# Appendix: The SO(4,2) dynamical group of the hydrogenic atom

## A.1 Conventions and statement

In atomic units a spinless electron bound to a fixed nucleus of charge $Z$ has $H=p^2/2-Z/r$, with $\mathbf p=-i\nabla$. Repeated indices are summed, and $i,j,k$ label Cartesian components. For a bound state put $E=-\kappa^2/2$ and $\psi(\mathbf r)=\phi(\kappa\mathbf r)$. Multiplying $(H-E)\psi=0$ by $r$ and renaming $\kappa\mathbf r$ as $\mathbf r$ gives

$$T_3\phi=\beta\phi,\qquad T_3=\tfrac12(rp^2+r),\qquad \beta=Z/\kappa .\tag{1}$$

This energy-dependent dilation is called the tilt. The tilted functions belong to $\mathcal H=L^2(d^3r/r)$.

We show that $T_3$ is one of fifteen symmetric operators $L_{\mu\nu}=-L_{\nu\mu}$ obeying the so(4,2) relations

$$[L_{\mu\nu},L_{\rho\omega}]=i\,(g_{\mu\rho}L_{\nu\omega}+g_{\nu\omega}L_{\mu\rho}-g_{\nu\rho}L_{\mu\omega}-g_{\mu\omega}L_{\nu\rho}),\tag{2}$$

where $g=\mathrm{diag}(1,1,1,1,-1,-1)$ raises indices. Their names are

$$L_{ij}=\epsilon_{ijk}L_k,\quad L_{i4}=A_i,\quad L_{i5}=B_i,\quad L_{i6}=\Gamma_i,\quad L_{46}=T_1,\quad L_{45}=T_2,\quad L_{56}=T_3 .$$

The tilted states $|nlm\rangle$ span one unitary irreducible representation, with Casimir operator

$$Q=\tfrac12L_{\mu\nu}L^{\mu\nu}=\mathbf L^2+\mathbf A^2-\mathbf B^2-\boldsymbol\Gamma^2+T_3^2-T_1^2-T_2^2=-3 .\tag{3}$$

Under the subgroup SO(4) × SO(2), generated by $\mathbf L$, $\mathbf A$ and $T_3$,

$$\mathcal H=\bigoplus_{n=1}^{\infty}(j,j)_n,\qquad n=2j+1 .\tag{4}$$

Here $(j,j)$ gives the spins of the commuting angular momenta $(\mathbf L\pm\mathbf A)/2$, and $n$ is the eigenvalue of $T_3$. Equation (1) then yields $E=-Z^2/2n^2$.

Each route constructs a representation of the simply connected covering group. Since $2j$ and $n$ are integers, (4) is single-valued on the maximal compact subgroup SO(4) × SO(2), so the representation descends to the identity component of SO(4,2).

## A.2 First route: differential operators

### Closure

Define $\mathbf L=\mathbf r\times\mathbf p$ and

$$D=\mathbf r\cdot\mathbf p-i,\qquad \Gamma_i=rp_i,\qquad K_0=rp^2,\qquad K_i=x_ip^2-2Dp_i .$$

Together with $r$ and $x_i$ these are fifteen operators. Their commutators with $\mathbf L$ are those of scalars and vectors. The operator $D$ measures the degree of homogeneity: $[D,X]=-iX$ for $X=r,x_i$ and $[D,K]=iK$ for $K=K_0,K_i$, while $D$ commutes with $\mathbf L$, $\boldsymbol\Gamma$ and $x_i/r$.

From $[p_i,r]=-ix_i/r$ and $[p^2,r]=-(2i/r)D$ follow

$$[K_0,r]=-2iD,\qquad [K_0,x_i]=-2i\Gamma_i,\qquad [\Gamma_i,K_0]=-iK_i,$$

$$[\Gamma_i,r]=-ix_i,\qquad [\Gamma_i,x_j]=-i\delta_{ij}r,\qquad [\Gamma_i,\Gamma_j]=-i\epsilon_{ijk}L_k .$$

Because $[D,x_j/r]=0$, terms cancel in the next two:

$$[\Gamma_i,K_j]=-i\delta_{ij}K_0+2i\frac{x_j}{r}Dp_i-2iD\frac{x_j}{r}p_i=-i\delta_{ij}K_0,$$

$$[K_0,K_j]=-2irp_jp^2+2i\frac{x_j}{r}Dp^2+2irp^2p_j-2iD\frac{x_j}{r}p^2=0 .$$

Inserting $K_i=i[\Gamma_i,K_0]$ into the Jacobi identity gives the remaining ones:

$$[K_i,r]=2i\Gamma_i,\qquad [K_i,x_j]=2i\delta_{ij}D-2i\epsilon_{ijk}L_k,\qquad [K_i,K_j]=0 .$$

These relations become (2) for the combinations

$$\mathbf A=\tfrac12(\mathbf K-\mathbf r),\quad \mathbf B=\tfrac12(\mathbf K+\mathbf r),\quad T_1=\tfrac12(K_0-r),\quad T_2=D,\quad T_3=\tfrac12(K_0+r).\tag{5}$$

Since so(4,2) is simple, this nonzero realization is faithful. The $T$'s form an so(2,1) subalgebra. With $\mathbf L$ and $\mathbf A$ they generate the whole algebra, because $[T_2,\mathbf A]=i\mathbf B$ and $[T_1,\mathbf A]=i\boldsymbol\Gamma$.

Before the tilt, the Runge–Lenz vector is

$$\tfrac12(\mathbf p\times\mathbf L-\mathbf L\times\mathbf p)-Z\mathbf r/r=\tfrac12\mathbf K+\mathbf rH .$$

On a state of energy $-\kappa^2/2$ the tilt turns it into $\kappa\mathbf A$. Thus $\mathbf A$ is the tilted Runge–Lenz vector.

### Casimir operator

The radial decomposition of the Laplacian reads $r^2p^2=\mathbf L^2+D^2+iD$. Also $\mathbf r\cdot\mathbf K=r^2p^2-2(D+i)^2$ and $\mathbf K\cdot\mathbf r=\mathbf r\cdot\mathbf K+6iD$. Hence

$$\begin{aligned}
T_3^2-T_1^2&=\tfrac12(K_0r+rK_0)=\mathbf L^2+D^2,\\
\boldsymbol\Gamma^2&=r^2p^2-i(D+i)=\mathbf L^2+D^2+1,\\
\mathbf A^2-\mathbf B^2&=-\tfrac12(\mathbf K\cdot\mathbf r+\mathbf r\cdot\mathbf K)=-\mathbf L^2+D^2-2 .
\end{aligned}\tag{6}$$

In the sum (3), $\mathbf L^2$ and $D^2$ cancel, leaving $Q=-3$.

### States

At angular momentum $l$, equation (1) reduces to Laguerre's equation, with solutions

$$\phi_{nlm}\propto r^le^{-r}L^{2l+1}_{n-l-1}(2r)\,Y_{lm},\qquad \beta=n=l+1,l+2,\dots$$

The Laguerre polynomials are complete for the weight $r^{2l+1}e^{-2r}$, so these functions are an orthogonal basis of $\mathcal H$. Their finite span $\mathcal D$ consists of $e^{-r}$ times polynomials in $r$ and $x_i$. The operators $r$, $x_i$, $K_0$, $\boldsymbol\Gamma$ and $\mathbf L$ preserve $\mathcal D$ and are symmetric on it, by partial integration with the weight $1/r$. The same holds for $D$ and $K_i$, which are real multiples of $i$ times commutators of these.

The level $n$ is invariant under so(4) and contains each $l=0,\dots,n-1$ once. From $\mathbf L\cdot\mathbf r=\mathbf L\cdot\mathbf p=0$ follows $\mathbf L\cdot\mathbf A=0$, so each irreducible component has two equal spins. A component $(j,j)$ contains $l=0,\dots,2j$. As $l=0$ occurs once, there is a single component, with $2j=n-1$. This proves (4) and gives $\mathbf L^2+\mathbf A^2=4j(j+1)=n^2-1$.

The sum of squares

$$\sum_{\mu<\nu}L_{\mu\nu}^2=2(\mathbf L^2+\mathbf A^2+T_3^2)-Q$$

is diagonal in this basis, with eigenvalues $4n^2+1$, and is therefore essentially self-adjoint on $\mathcal D$. By Nelson's theorem the algebra integrates to a unitary group representation.

A closed invariant subspace is a sum of whole levels, since these are irreducible and inequivalent under SO(4) × SO(2). The operators $T_\pm=T_1\pm iT_2$ change $n$ by $\pm1$, and for normalized states the first line of (6) gives

$$\|T_+\phi_{nlm}\|^2=n(n+1)-l(l+1)>0 .$$

Thus $T_+$ and its adjoint $T_-$ link all adjacent levels, and the representation is irreducible.

## A.3 Second route: constrained oscillators

### Mapping

For $w\in\mathbb C^2$ and Pauli matrices $\sigma_i$, set $x_i=w^\dagger\sigma_iw$, so that $r=w^\dagger w$. Functions of $\mathbf r$ are the functions of $w$ invariant under $w\to e^{i\theta}w$. On them the flat measure of $\mathbb C^2$ is proportional to $d^3r/r$. With $\partial_\alpha=\partial/\partial w_\alpha$ and $\bar\partial_\alpha=\partial/\partial\bar w_\alpha$, the chain rule gives

$$\partial_\alpha\bar\partial_\alpha\phi=(w^\dagger\sigma_i\sigma_jw)\frac{\partial^2\phi}{\partial x_i\partial x_j}+(\mathrm{tr}\,\sigma_i)\frac{\partial\phi}{\partial x_i}=r\nabla^2\phi .$$

Introduce four independent boson modes, $\alpha=1,2$:

$$a_\alpha=\frac{w_\alpha+\bar\partial_\alpha}{\sqrt2},\quad a_\alpha^\dagger=\frac{\bar w_\alpha-\partial_\alpha}{\sqrt2},\quad b_\alpha=\frac{\bar w_\alpha+\partial_\alpha}{\sqrt2},\quad b_\alpha^\dagger=\frac{w_\alpha-\bar\partial_\alpha}{\sqrt2}.$$

In terms of $N_a=a^\dagger_\alpha a_\alpha$ and $N_b=b^\dagger_\alpha b_\alpha$, the operator in (1) and the condition of phase invariance are

$$T_3=\tfrac12(N_a+N_b+2),\qquad N_a-N_b=\bar w_\alpha\bar\partial_\alpha-w_\alpha\partial_\alpha=0 .\tag{7}$$

### Closure

Form the column $\Psi=(a_1,a_2,b_1^\dagger,b_2^\dagger)^{\mathsf T}$. Let Pauli matrices $\tau_i$ act on its two blocks and $\sigma_i$ within them, and put $\bar\Psi=\Psi^\dagger\tau_3$. Then $[\Psi_s,\bar\Psi_t]=\delta_{st}$, so for 4 × 4 matrices $U$ and $V$

$$[\bar\Psi U\Psi,\bar\Psi V\Psi]=\bar\Psi[U,V]\Psi .\tag{8}$$

Every such bilinear commutes with $C=\bar\Psi\Psi=N_a-N_b-2$ and so preserves the constraint, which reads $C=-2$. It is symmetric when $\tau_3U$ is Hermitian. The traceless matrices with this property span su(2,2).

The five matrices $\gamma_i=i\tau_1\sigma_i$, $\gamma_4=-i\tau_2$ and $\gamma_5=\tau_3$ are of this kind and obey $\{\gamma_\mu,\gamma_\nu\}=-2g_{\mu\nu}$. For $\mu,\nu\le5$ define

$$S_{\mu6}=-S_{6\mu}=\tfrac12\gamma_\mu,\qquad S_{\mu\nu}=\tfrac i4[\gamma_\mu,\gamma_\nu].$$

The anticommutator implies $[S_{\mu\nu},\gamma_\rho]=i(g_{\mu\rho}\gamma_\nu-g_{\nu\rho}\gamma_\mu)$. With the Jacobi identity this shows that the fifteen $S_{\mu\nu}$ obey (2), and by (8) so do $L_{\mu\nu}=\bar\Psi S_{\mu\nu}\Psi$. With spinor indices contracted,

$$\mathbf L-\mathbf A=a^\dagger\boldsymbol\sigma a,\qquad \mathbf L+\mathbf A=-b^\dagger\boldsymbol\sigma^{\mathsf T}b,$$

$$\mathbf B=\tfrac12(a^\dagger\boldsymbol\sigma b^\dagger+b\,\boldsymbol\sigma a),\qquad T_1+iT_2=-a^\dagger_\alpha b^\dagger_\alpha .$$

Substituting $w=(a+b^\dagger)/\sqrt2$ gives $r=T_3-T_1$ and $\mathbf r=\mathbf B-\mathbf A$, whence $rp^2=T_3+T_1$. Commutators of these operators generate the algebra, so the generators coincide with those of the first route.

### Casimir operator

For $\mu<\nu$ the traceless matrices $S_{\mu\nu}$ and $S^{\mu\nu}$ are dual bases under the trace. Their completeness relation is

$$\sum_{\mu<\nu}(S_{\mu\nu})_{st}(S^{\mu\nu})_{s't'}=\delta_{st'}\delta_{ts'}-\tfrac14\delta_{st}\delta_{s't'} .$$

Using $\Psi_t\bar\Psi_t=C+4$ and $C\Psi_s=\Psi_s(C-1)$,

$$Q=\bar\Psi_s\Psi_t\bar\Psi_t\Psi_s-\tfrac14C^2=C(C+3)-\tfrac14C^2=\tfrac34C(C+4).\tag{9}$$

At $C=-2$ this is $-3$.

### States

By (7), the constrained Fock space is the sum of levels with $N_a=N_b=n-1$ and $T_3=n$. Homogeneous polynomials of degree $n-1$ in two creation operators carry spin $j=(n-1)/2$. The $a$ quanta carry this spin for $(\mathbf L-\mathbf A)/2$ and the $b$ quanta for $(\mathbf L+\mathbf A)/2$, which proves (4).

By the Shale–Weil theorem, symmetric boson bilinears exponentiate to the unitary metaplectic representation, and those commuting with $C$ preserve the constrained space. The operator $a^\dagger_\alpha b^\dagger_\alpha$ multiplies a polynomial in creation operators by a nonzero polynomial, so it annihilates no nonzero state. With its adjoint it links all adjacent levels, which proves irreducibility.

## A.4 Stark series of Li²⁺

A uniform field $F$ along the third axis adds $Fx_3$ to $H$. Equation (1) becomes

$$\big[T_3+\lambda\,(T_3-T_1)(B_3-A_3)\big]\phi=\beta\phi,\qquad \lambda=F/\kappa^3 .$$

The perturbation is quadratic in the generators and changes $n$ by at most 2. In oscillator form it is $\lambda(u_1^2-u_2^2)$, with $u_\alpha=|w_\alpha|^2$. For $m=0$ the modes $a_\alpha$ and $b_\alpha$ have equal occupation $k_\alpha$. Then $T_3=k_1+k_2+1$, and for either pair

$$u|k\rangle=\tfrac12\big[(k+1)|k+1\rangle+(2k+1)|k\rangle+k|k-1\rangle\big].$$

For the ground state, therefore, $\beta=e(\lambda)+e(-\lambda)$, where $e=\tfrac12+\sum_{q\ge1}e_q\lambda^q$ is the perturbation series of $k+\tfrac12+\lambda u^2$ starting from $\chi_0=|0\rangle$. With $G=\sum_{k\ge1}|k\rangle\langle k|/k$, the Rayleigh–Schrödinger recursion is

$$e_q=\langle0|u^2|\chi_{q-1}\rangle,\qquad \chi_q=G\Big(\sum_{t=1}^{q-1}e_t\chi_{q-t}-u^2\chi_{q-1}\Big).$$

Since $\chi_q$ is confined to $k\le2q$, each $e_q$ is a finite sum of rational numbers. For example, $u^2|0\rangle=\tfrac12|0\rangle+|1\rangle+\tfrac12|2\rangle$ gives $e_2=-9/8$.

Put $y=\lambda^2$, so that $\beta=1+2\sum_{q\ge1}e_{2q}y^q$. From $\kappa=Z/\beta$ follow $y=(F/Z^3)^2\beta^6$ and $E=-Z^2/2\beta^2$. Lagrange inversion then gives

$$E=-\frac{Z^2}{2}+\sum_{q\ge1}\frac{c_qF^{2q}}{Z^{6q-2}},\qquad c_q=\frac{[y^q]\,\beta^{6q-2}}{6q-2},$$

where $[y^q]$ extracts the coefficient of $y^q$. The table lists the results for Li²⁺ ($Z=3$), with the terms evaluated at $F$ = 0.5 atomic units.

| Order $2q$ | $c_q$ | $c_q/Z^{6q-2}$ | Term (hartree) |
|---|---|---|---|
| 2 | −2.25 | −0.02778 | −0.006944 |
| 4 | −55.5469 | −9.407 × 10⁻⁴ | −5.879 × 10⁻⁵ |
| 6 | −4907.77 | −1.140 × 10⁻⁴ | −1.781 × 10⁻⁶ |
| 8 | −794237 | −2.531 × 10⁻⁵ | −9.886 × 10⁻⁸ |

The static polarizability is $-2c_1/Z^4$ = 0.0556 atomic units.

The term of order 8 overtakes that of order 6 at $F$ = 2.12 atomic units, as the plot of the four magnitudes $|c_q|F^{2q}/Z^{6q-2}$ against the field shows for $Z$ = 3. At the field of the table, $F$ = 0.5, each term is more than an order of magnitude smaller than the one before. Beyond $F$ = 5.43 the sequence is fully reversed, and each of the four terms after the first exceeds its predecessor.

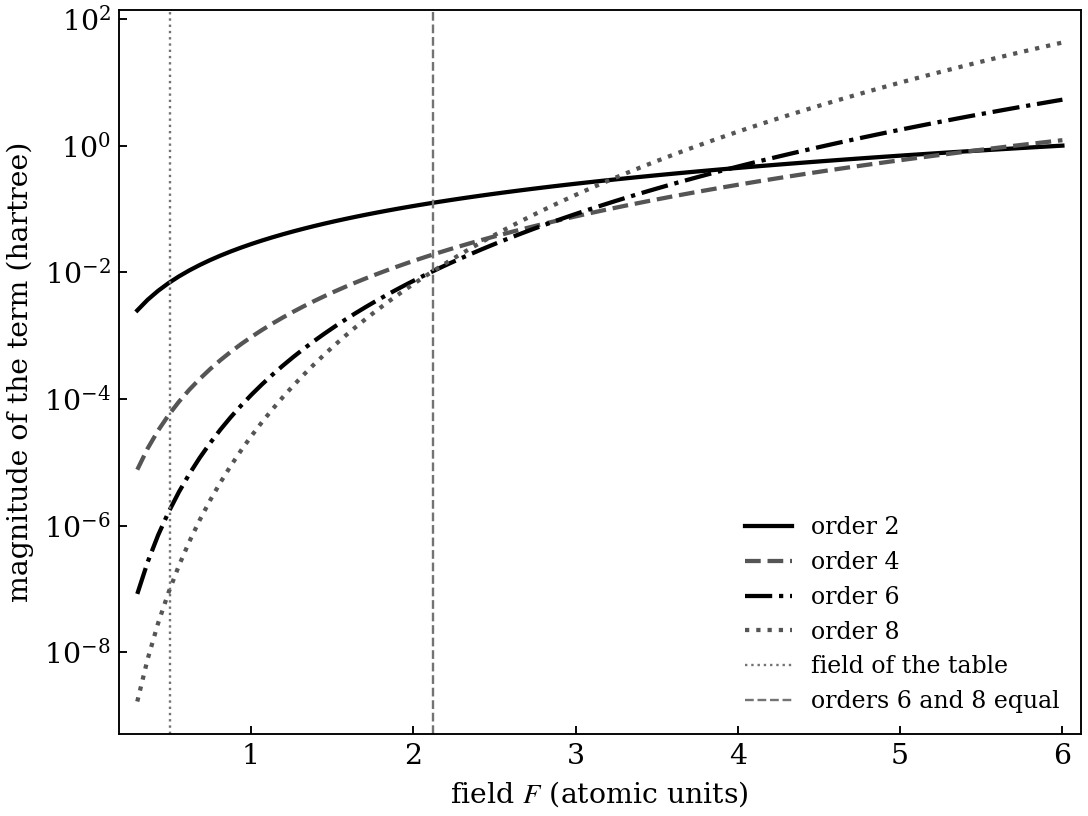

## A.5 What each route assumes

**Both routes** assume the nonrelativistic, spinless Coulomb Hamiltonian in three dimensions, a fixed point nucleus and $E<0$. The group acts on the tilted functions, and unitarity refers to the measure $d^3r/r$. A physical bound state is recovered by the $n$-dependent dilation $\kappa=Z/n$. The Stark expansion further assumes a static uniform field and is a formal power series in $F$.

**The first route** uses the canonical commutators, the invariant domain $\mathcal D$, completeness of the Laguerre polynomials and spherical harmonics, and Nelson's theorem. Closure and $Q=-3$ are operator identities that precede any knowledge of the spectrum. The decomposition (4) takes the $l$ content of each level from the radial equation.

**The second route** uses the map from $\mathbb C^2$ to $\mathbb R^3$, completeness of the Fock basis and the Shale–Weil theorem. It obtains the spectrum by counting quanta. Closure holds on the whole Fock space, whereas the Casimir value rests on the constraint: by (9), a sector with $N_a-N_b=d$ has $Q=\tfrac34(d^2-4)$. Requiring the wave function to depend on $\mathbf r$ alone selects $d=0$, and with it $Q=-3$ and the equal spins $(j,j)$.